Rayleigh drift of an impurity in an alkyl bubbler

Model and scales

A bubbler at fixed temperature holds N moles of well-mixed liquid, initially N₀. A nonreacting impurity has mole fraction x, initially x₀. An insoluble carrier of molar flow Q leaves saturated, as an ideal gas at total pressure P. Vapour holdup is omitted. The impurity fraction of the vapour, carrier excluded, is

y = αx/(1 + βx),

where α is the constant relative volatility and β = α − 1.

With host vapour pressure p and time t, the dimensionless groups are α, x₀, Qt/N₀ and p/P. In the dilute limit (x ≪ 1 and αx ≪ 1) the evaporation rate is Qp/(P − p). The last two groups then merge into the fraction used, f = 1 − N/N₀:

f = t/τ, τ = N₀(P − p)/(Qp).

The drift law

The impurity balance is d(Nx) = y dN. With s = −ln(1 − f),

dx/ds = x − y = −βx(1 − x)/(1 + βx),

which integrates to

ln(x/x₀) − α ln[(1 − x)/(1 − x₀)] = −βs.

Define u = (1 − f)^β. Expanding in x₀ gives x = x₀u[1 + αx₀(1 − u) + …] and

y = αx₀u{1 + x₀[α − (2α − 1)u] + …}.

The leading term is Rayleigh's law:

y = αx₀(1 − f)^(α − 1). (1)

Volatile impurities (α > 1) fade. Heavy ones (α < 1) build up, and the dilute premise ends where x₀u approaches 1, at 1 − f ~ x₀^(1/(1 − α)).

Limits and crossovers

Expanding the drift factor u = exp(−βs) gives four regimes.

• Early use (f ≪ 1, |β|f ≪ 1): u = 1 − βf + β(β − 1)f²/2 + …
• Similar volatilities (|β|s ≪ 1): u = 1 − βs + β²s²/2 + …
• Very volatile impurity (α ≫ 1, βf² ≪ 1): u = exp(−βf)(1 − βf²/2 + …).
• Very heavy impurity (α ≪ 1, αs ≪ 1): u = (1 − αs + …)/(1 − f).

Weak drift crosses over to strong drift at |β|s = 1, where y has changed by a factor e:

f_c = 1 − exp(−1/|β|).

For large α, f_c = 1/β − 1/(2β²) + …; as α → 1, f_c → 1.

The crossover from weak to strong drift occurs where the drift factor u = (1 − f)^β, plotted against the fraction used for several assumed values of α, reaches 1/e for a volatile impurity or e for a heavy one. The most volatile impurity crosses over almost at once, whereas the two curves with α closest to 1 stay between these marks over the whole range shown.

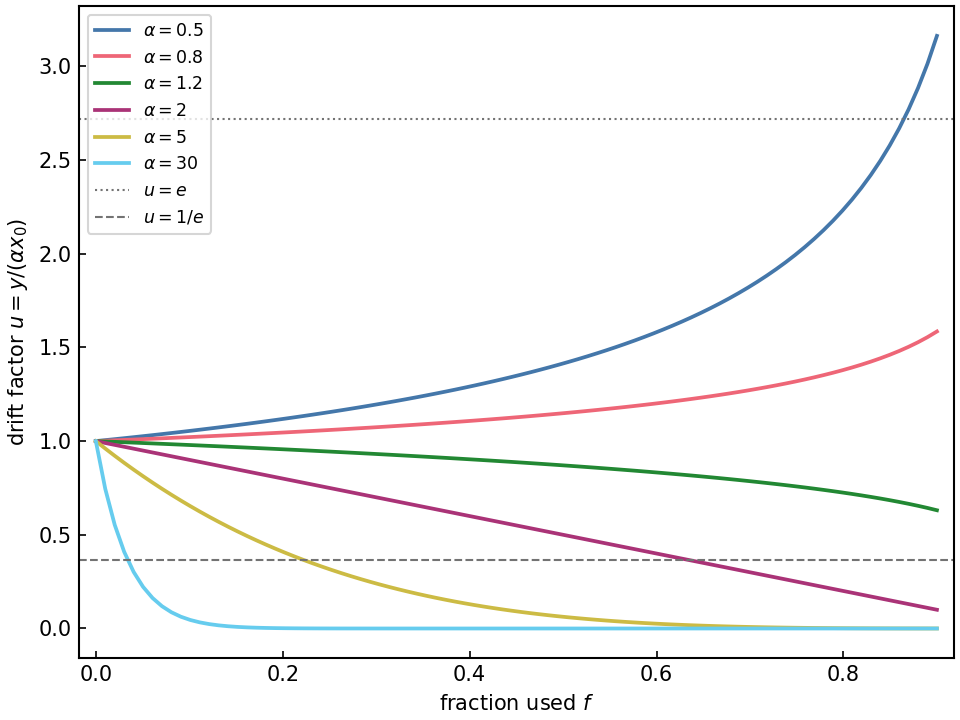

Finite mixing

Assign all evaporation to the top surface of a cylindrical charge of initial depth H, receding at v = H/τ. Beneath it place a quasi-steady film of thickness δ, much thinner than the remaining liquid, with impurity diffusivity D. This adds the Péclet number Pe = vδ/D.

Let z run from the bulk (z = 0, x = x_b) to the surface (z = δ, x = x_s). In the surface frame, constant dilute flux requires vx − D dx/dz = vαx_s, so

x = αx_s + (x_b − αx_s)exp(vz/D).

Setting z = δ gives the effective volatility that replaces α in (1):

α_eff = y/x_b = α/[α − β exp(−Pe)].

For Pe ≪ 1 and |β|Pe ≪ 1, α_eff ≈ α(1 − βPe). For Pe → ∞, α_eff ≈ 1 + (β/α)exp(−Pe), and the drift vanishes. For large α, the volatility is halved at Pe ≈ 1/α.

Trimethylgallium in triethylgallium

Model this pair without alkyl exchange, with assumed values α = 30 and p = 600 Pa; the results are the model's. Take x₀ = 10 ppm, N₀ = 1 mol, Q = 5 × 10⁻⁵ mol/s and P = 100 kPa. Then τ = 920 hours.

The vapour starts at 300 ppm and falls by a factor e at f_c = 0.0339, after 31.2 hours. At f = 0.1 it carries 14.1 ppm. A 100-fold reduction consumes 14.7% of the charge. The first-order relative correction to (1) is bounded by αx₀ = 3.0 × 10⁻⁴.

Assumed values H = 5 cm, δ = 0.1 mm and D = 10⁻⁹ m²/s give Pe = 0.00151, below the mixing crossover, and α_eff = 28.7.